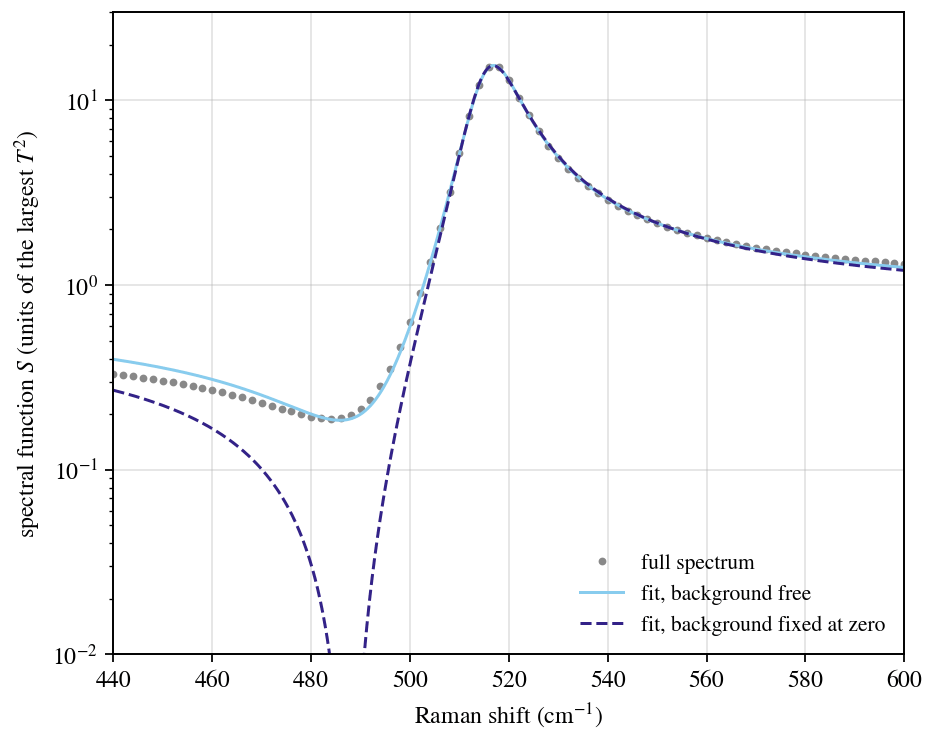

**Exercise**

The grey points are a model spectrum of a phonon coupled to a light-scattering electronic continuum, with parameters chosen to resemble heavily boron-doped silicon. Both curves are unweighted least-squares fits of

$$S=b+a\,\frac{(q+\varepsilon)^2}{1+\varepsilon^2},\qquad \varepsilon=\frac{\omega-c}{h},$$

with $q>0$. The fits returned $h=5.95$ cm⁻¹ with $b$ free and $h=6.0$ cm⁻¹ with $b=0$.

1. Find $q$ and $a$ for each fit from its extrema.
2. In this model $a=rT^2$ and $b=(1-r)T^2$, where $T^2$ is the electronic scattering strength and $r$ the electronic share of the phonon's decay width. What $r$ does each fit imply?
3. At the dashed minimum, compare the cost of missing one grey point with that of a 2 % error at one point on the peak. Repeat with each residual divided by $S$. Could a refit with these relative residuals reproduce the grey minimum while $b=0$?

**Solution**

**1.** The extrema lie at $\varepsilon=-q$ and $\varepsilon=1/q$, so their separation is $h(q+1/q)$. The peak height is $b+a(q^2+1)$, about 15 for both curves.

*Free:* the minimum near 486 and peak near 517 cm⁻¹ give $q+1/q=31/5.95=5.21$, so $q\approx5.0$. The floor is $b\approx0.19$, hence $a\approx14.8/26\approx0.57$.

*Fixed:* the dashed branches leave the frame on either side of about 488 cm⁻¹. Then $q+1/q=29/6.0=4.83$, so $q\approx4.6$ and $a\approx15/22\approx0.68$.

Without $b$, the term $a$ must supply the distant background alone. It grows, and since the peak height is pinned, $q$ must fall.

**2.** The free fit gives $r\approx0.57/(0.57+0.19)=0.75$: a quarter of the decay width belongs to channels that scatter no light. Setting $b=0$ imposes $r=1$, which denies those channels exist.

**3.** The missed point costs about $0.19^2\approx0.036$; the peak error costs $(0.02\times15)^2=0.09$. With relative residuals the costs become about 1 and 0.0004, so the missed dip dominates the sum for the dashed curve. A refit still could not reproduce the grey minimum: with $b=0$, the only minimum of $S$ is a zero at $\varepsilon=-q$, whatever the other parameters. Weighting can move that zero, but only a free $b$ can fill it.